\section*{McWhorter gate-voltage noise and its linear cooling law}

Electrons that tunnel between a transistor channel and traps in the gate oxide make the trapped charge fluctuate. We derive the equivalent gate-voltage spectrum twice: first by adding the random switching of single traps, then from the power that the traps absorb under a periodic drive. At each question marked \textbf{Predict}, write down an answer before reading on.

\subsection*{The model}

Take an n-channel fully depleted silicon-on-insulator (FDSOI) transistor with gate area $A=WL$, front-gate capacitance per area $C_{ox}$ and a fixed back-gate voltage. Let $q>0$ be the elementary charge, $k$ Boltzmann's constant, $f$ the frequency and $\omega=2\pi f$. Spectra are one-sided: their integral over $0<f<\infty$ is the variance. The premises are these.

\begin{description}
\item[P1.] The channel is a uniform electron reservoir in equilibrium at temperature $T$ and chemical potential $\mu$, which is the limit of small drain bias.
\item[P2.] Each trap holds zero or one electron. The traps form a continuum with constant density $N_t$ per volume and energy, at depths $0\le x\le d$ from the channel. Their energies $E$ extend so far on both sides of $\mu$, compared with $kT$, that energy integrals run over the whole axis.
\item[P3.] A trap exchanges electrons with the channel and with no other reservoir. Its mean occupancy relaxes to an equilibrium value $p(E-\mu)$ with a single time constant, independent of $E$:
\begin{equation}
\tau(x)=\tau_0\,e^{x/\lambda},\qquad \tau_d=\tau(d).
\label{eq:tau}
\end{equation}
\item[P4.] Trapped charge acts as a uniform sheet at the channel interface and leaves the mobility unchanged.
\item[P5.] $N_t$, $\lambda$, $\tau_0$, $d$ and $C_{ox}$ do not depend on $T$.
\end{description}

Define $\delta V_g$ as the change of gate voltage that would hold the channel unchanged when the number of trapped electrons changes by $\delta N$.

\paragraph{Predict.} Do the capacitances of the silicon film and the buried oxide enter $\delta V_g$?

They do not, because the fields below the interface are unchanged by definition. By Gauss's law the gate must supply the charge $+q\,\delta N$ that balances the trapped charge $-q\,\delta N$. Hence
\begin{equation}
\delta V_g=\frac{q\,\delta N}{AC_{ox}},\qquad
S_{V_g}=\left(\frac{q}{AC_{ox}}\right)^2 S_N .
\label{eq:gate}
\end{equation}
With the interface potential held in this way, the trap levels stay fixed relative to $\mu$. Both routes must therefore find the number spectrum $S_N$ at fixed levels.

\subsection*{Route 1: adding random telegraph signals}

Let the occupancy $n(t)$ of one trap be a two-state Markov process with capture rate $r_c$ and emission rate $r_e$. The probability $P$ that the trap is full obeys
\begin{equation}
\frac{dP}{dt}=r_c(1-P)-r_eP=-\frac{P-p}{\tau},
\qquad \frac1\tau=r_c+r_e,\quad p=r_c\tau .
\label{eq:master}
\end{equation}
Detailed balance for a nondegenerate level requires $r_c/r_e=e^{-\epsilon/kT}$, with $\epsilon=E-\mu$. This makes $p$ the Fermi function, $p=1/(1+e^{\epsilon/kT})$.

\paragraph{Predict.} Which trap fluctuates most: one far below $\mu$, one at $\mu$, or one far above?

Since $n^2=n$, the variance is
\begin{equation}
\langle n^2\rangle-\langle n\rangle^2=p(1-p)
=\frac{1}{4\cosh^2(\epsilon/2kT)} .
\label{eq:variance}
\end{equation}
It peaks at $\epsilon=0$ with the value $1/4$ and decays exponentially on both sides.

The product $n(0)n(t)$ is 1 if the trap is full at both times and 0 otherwise. The trap is full at time zero with probability $p$. From that start, Eq.~\eqref{eq:master} gives $P(t)=p+(1-p)e^{-t/\tau}$. Multiplying by $p$ and subtracting $p^2$ yields the autocovariance
\begin{equation}
K(t)=p(1-p)\,e^{-|t|/\tau}.
\end{equation}
The process is stationary, so the Wiener--Khinchin theorem gives its one-sided spectrum:
\begin{equation}
S_n(f)=4\int_0^\infty K(t)\cos\omega t\,dt
=p(1-p)\,\frac{4\tau}{1+\omega^2\tau^2}.
\label{eq:lorentz}
\end{equation}
Take different traps to be statistically independent, so that their spectra add. There are $AN_t\,dx\,dE$ traps in an element of depth and energy. Because $\tau$ does not depend on $E$, the sum factorises:
\begin{equation}
S_N=AN_t\int_{-\infty}^{\infty}p(1-p)\,dE
\int_0^d\frac{4\tau(x)}{1+\omega^2\tau(x)^2}\,dx .
\label{eq:sum}
\end{equation}

\paragraph{Predict.} If $T$ is halved, what happens to the height, the width and the area of the peak in Eq.~\eqref{eq:variance}?

The height stays at $1/4$ while the width halves, so the area halves. To get the coefficient, differentiate the Fermi function:
\begin{equation}
p(1-p)=-kT\,\frac{dp}{dE},\qquad
\int_{-\infty}^{\infty}p(1-p)\,dE=kT .
\label{eq:energy}
\end{equation}

\paragraph{Predict.} Each trap has a spectrum that is flat at low frequency and falls as $1/f^2$ at high frequency. What power of $f$ results when the traps are spread evenly in $x$?

Equation~\eqref{eq:tau} gives $dx=\lambda\,d\tau/\tau$, so every decade of $\tau$ holds equally many traps. The depth integral becomes
\begin{equation}
\int_{\tau_0}^{\tau_d}\frac{4\lambda\,d\tau}{1+\omega^2\tau^2}
=\frac{4\lambda}{\omega}\left[\arctan\omega\tau_d-\arctan\omega\tau_0\right]
=\frac{\lambda}{f}\,B(f),
\label{eq:depth}
\end{equation}
where $B$ is $2/\pi$ times the square bracket. For $y>0$ we have $\arctan y=\pi/2-\arctan(1/y)$ and $\arctan y<y$, so
\begin{equation}
0<1-B<\frac{2}{\pi}\left(\omega\tau_0+\frac{1}{\omega\tau_d}\right).
\label{eq:window}
\end{equation}
Thus $B\to1$ in the frequency window $1/\tau_d\ll\omega\ll1/\tau_0$, and the power is $1/f$. In that window $S_N=AN_tkT\lambda/f$, and Eq.~\eqref{eq:gate} gives the McWhorter spectrum
\begin{equation}
\boxed{S_{V_g}(f)=\frac{q^2\,kT\,\lambda N_t}{WL\,C_{ox}^2\,f}}
\label{eq:result}
\end{equation}

\subsection*{Route 2: from dissipation to noise}

Start again from P1--P5, this time with mean values and no switching statistics. Lower every trap level by $qv(t)$ relative to $\mu$, where $v$ is a small voltage. This adds $-qv\,\delta N$ to the energy. The charge conjugate to $v$ is therefore $Q=q\,\delta N$, the current is $I=dQ/dt$, and the drive supplies the power $vI$.

\paragraph{Predict.} A constant $v$ is applied until all traps have settled. Does the extra trapped charge depend on temperature?

It does not. The occupancy curve falls from 1 to 0, and the drive translates it by $qv$ along the energy axis. The area between the two curves is
\begin{equation}
\int_{-\infty}^{\infty}\left[p(\epsilon-qv)-p(\epsilon)\right]d\epsilon=qv ,
\label{eq:shift}
\end{equation}
because it vanishes at $v=0$ and its derivative with respect to $qv$ is $p(-\infty)-p(\infty)=1$. The shape and width of the step have dropped out. The settled charge per unit depth is consequently $c_tv$, with $c_t=q^2AN_t$.

By P3, the mean charge per unit depth $Q_x$ relaxes towards this value. To first order in $v$,
\begin{equation}
\tau(x)\,\frac{dQ_x}{dt}+Q_x=c_t\,v .
\end{equation}
For a drive proportional to $e^{i\omega t}$ the solution is $Q_x=c_tv/(1+i\omega\tau)$. All slices feel the same $v$, so their currents add, and the admittance $Y=I/v$ is
\begin{equation}
Y=i\omega c_t\int_0^d\frac{dx}{1+i\omega\tau(x)} .
\end{equation}

\paragraph{Predict.} Which slices absorb power, and how does the conductance $G=\mathrm{Re}\,Y$ vary with frequency?

Slices with $\omega\tau\ll1$ follow the drive like capacitors, and the response of those with $\omega\tau\gg1$ tends to zero. The loss comes from a layer around $\omega\tau=1$. Changing $\omega$ moves this layer without changing its thickness, which suggests $G\propto\omega$.

To check, note that $x-\lambda\ln[1+i\omega\tau(x)]$ has the integrand as its derivative. With the principal branch of the logarithm,
\begin{equation}
Y=i\omega c_t\left[d-\lambda\ln\frac{1+i\omega\tau_d}{1+i\omega\tau_0}\right].
\end{equation}
The imaginary part of the logarithm is the phase of its argument. For $1/\tau_d\ll\omega\ll1/\tau_0$ the numerator has phase $\pi/2$ and the denominator phase zero, so
\begin{equation}
G=\frac{\pi}{2}\,\omega c_t\lambda=\pi^2f\,q^2AN_t\lambda .
\label{eq:loss}
\end{equation}

\paragraph{Predict.} Equation~\eqref{eq:loss} contains no temperature. Where will the factor $T$ come from?

It comes from the fluctuation--dissipation theorem. For a linear system in thermal equilibrium with $hf\ll kT$, where $h$ is Planck's constant, the theorem takes Nyquist's form: the current at $v=0$ has the one-sided spectrum $S_I=4kTG$. Setting $v=0$ is the fixed-level condition required by Eq.~\eqref{eq:gate}. Since $I=dQ/dt$, the charge spectrum is $S_Q=q^2S_N=S_I/\omega^2$. Therefore
\begin{equation}
S_{V_g}=\frac{4kTG}{\omega^2A^2C_{ox}^2}
=\frac{4kT\,\pi^2f\,q^2AN_t\lambda}{4\pi^2f^2A^2C_{ox}^2}
=\frac{q^2\,kT\,\lambda N_t}{WL\,C_{ox}^2\,f},
\end{equation}
in agreement with Eq.~\eqref{eq:result}, including the numerical factor.

\subsection*{What each route assumes}

Both routes use P1--P4, the conversion \eqref{eq:gate} and the frequency window.

Route 1 adds Markov switching, detailed balance and statistical independence of the traps. Temperature enters through the width of the energy band in which traps fluctuate. This route also supplies the spectrum of each single trap, Eq.~\eqref{eq:lorentz}.

Route 2 adds linear response and the fluctuation--dissipation theorem with $hf\ll kT$. It needs the mean relaxation law, but neither the shape of $p$ nor a model of the switching. Temperature enters through the factor $4kT$, which multiplies a temperature-independent loss.

The two accounts agree because Eq.~\eqref{eq:energy} can be read as $p(1-p)=kT\,\partial p/\partial\mu$: the variance of a trap is $kT$ times its static response. With P5, either route gives the linear cooling law at a fixed frequency in the window,
\begin{equation}
\frac{S_{V_g}(f,T_2)}{S_{V_g}(f,T_1)}=\frac{T_2}{T_1}.
\label{eq:cooling}
\end{equation}
A gate-referred spectrum that violates Eq.~\eqref{eq:cooling} shows that a shared premise fails, or that an added premise fails in each route. 

\subsection*{Relaxing one premise at a time}

\paragraph{Predict.} Does a spectrum proportional to $T$ prove that the traps are uniform in energy?

It does not. Replace $N_t$ by $N_t[1+g(\epsilon)+b\epsilon^2]$, where $g$ is odd, $|g|\le1$ and $b\ge0$. The peak \eqref{eq:variance} is even, so $g$ drops out. The second moment of the peak is $\pi^2(kT)^3/3$, and Eq.~\eqref{eq:result} is multiplied by
\begin{equation}
1+\frac{\pi^2}{3}\,b\,(kT)^2 .
\end{equation}
Curvature of the trap density breaks the linear law, whereas an odd variation leaves it intact.

\paragraph{Predict.} P4 places all charge at the interface. Does restoring its depth change the cooling law?

Keep the traps independent, in a uniform dielectric of thickness $t_{ox}\ge d$. With the channel unchanged, the extra field spans the distance $t_{ox}-x$ between trap and gate, so the trap's voltage step is multiplied by $1-x/t_{ox}$. Put $u=\ln\omega\tau=(x-x_f)/\lambda$, with $x_f=\lambda\ln(1/\omega\tau_0)$. Then
\begin{equation}
\frac{4\tau}{1+\omega^2\tau^2}=\frac{2}{\omega\cosh u}.
\label{eq:kernel}
\end{equation}
In the window limit $u$ covers the whole axis, and the normalised weight $1/(\pi\cosh u)$ has mean zero and variance $\pi^2/4$. Averaging the squared step multiplies Eq.~\eqref{eq:result} by
\begin{equation}
D=\left(1-\frac{x_f}{t_{ox}}\right)^2+\frac{\pi^2\lambda^2}{4t_{ox}^2}.
\end{equation}
This factor contains no $T$, so the linear law survives.

\paragraph{Predict.} Real numbers of traps are integers. Does cooling make the continuum of P2 a better or a worse description of one device?

Let the traps be Poisson distributed in position and energy, with mean density $N_t$. By Campbell's theorem, a sum over such traps has a mean equal to the density integral of one term, and a variance equal to the density integral of its square. The mean over devices is thus Eq.~\eqref{eq:result}. For the variance use $\int p^2(1-p)^2dE=kT/6$ and, from Eq.~\eqref{eq:kernel}, $\int(2/\omega\cosh u)^2dx=8\lambda/\omega^2$, where the denominator is $\omega\cosh u$. With $M=AN_t\lambda kT$, the spectrum $S_N$ has mean $2\pi M/\omega$ and variance $4M/(3\omega^2)$. The device-to-device standard deviation $\sigma$ of the gate spectrum then obeys
\begin{equation}
\frac{\sigma}{S_{V_g}}=\frac{1}{\pi\sqrt{3M}} .
\label{eq:spread}
\end{equation}
The continuum becomes worse on cooling, since the relative spread grows as $T^{-1/2}$.

\subsection*{A model transistor at $4.2$ K}

For a model analogue transistor of the $28$ nm FDSOI node, assume $W=10\,\mu$m, $L=1\,\mu$m and a uniform dielectric with $t_{ox}=4$ nm and relative permittivity $8$. These give $C_{ox}=1.77\,\mu$F/cm$^2$. Assume also $N_t=1.0 \times 10^{18}$ cm$^{-3}$eV$^{-1}$, $\lambda=0.1$ nm, $\tau_0=0.1$ ns and $d=3$ nm. All results below are the model's.

At $f=10$ Hz, Eq.~\eqref{eq:window} bounds $1-B$ by $9.5 \times 10^{-6}$, and $hf/kT=1.1 \times 10^{-10}$ at $4.2$ K. The window condition and the condition for Nyquist's form are both met. Equations~\eqref{eq:result} and \eqref{eq:spread} give:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $S_{V_g}$ (V$^2$/Hz) & $M$ & $\sigma/S_{V_g}$\\
\hline
$300$ & $2.12 \times 10^{-12}$ & $25.9$ & $0.036$\\
$4.2$ & $2.96 \times 10^{-14}$ & $0.362$ & $0.31$
\end{tabular}
\end{center}

Cooling lowers the mean spectrum by a factor of $71.4$. The contributing traps lie around $x_f=1.89$ nm. Restoring their depth multiplies both spectra by $D=0.28$ and leaves their ratio unchanged.

Over what range of frequency does this transistor follow the $1/f$ law? The plot shows $fS_{V_g}$ at $300$ K and $4.2$ K, with the charge at the interface as in P4, both from Eq.~\eqref{eq:result} alone and with the factor $B(f)$ of the full depth integral \eqref{eq:depth}. The full curves follow the flat $1/f$ lines well inside the window and drop below them near its edges at $1.5 \times 10^{-4}$ Hz and $1.6 \times 10^{9}$ Hz, but their ratio stays at $71.4$ because $B$ contains no $T$.

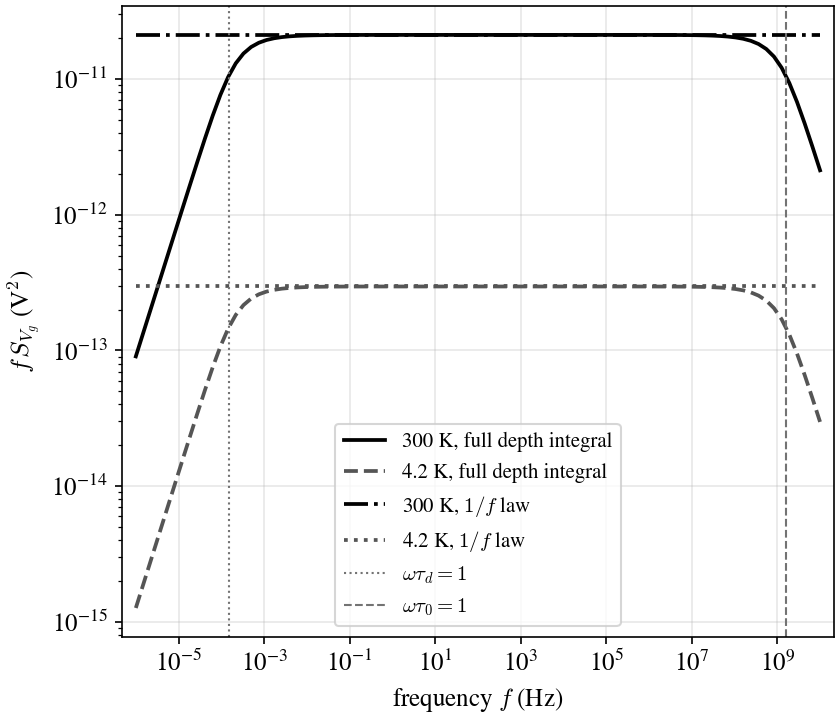

\paragraph{Predict.} Shrink the gate to an assumed $W=300$ nm and $L=30$ nm. Must this single device follow the linear law?

It need not. At $4.2$ K it has $M=3.3 \times 10^{-4}$ and $\sigma/S_{V_g}=10$, so the spread exceeds the mean. Its own spectrum is a discrete sum of terms \eqref{eq:lorentz}. By Eq.~\eqref{eq:variance}, a trap at $\mu$ contributes the same noise at every temperature, while a trap with $|\epsilon|\gg kT$ fades as $e^{-|\epsilon|/kT}$. For such a device the continuum premise P2 fails, and the linear cooling law holds for the average over many devices.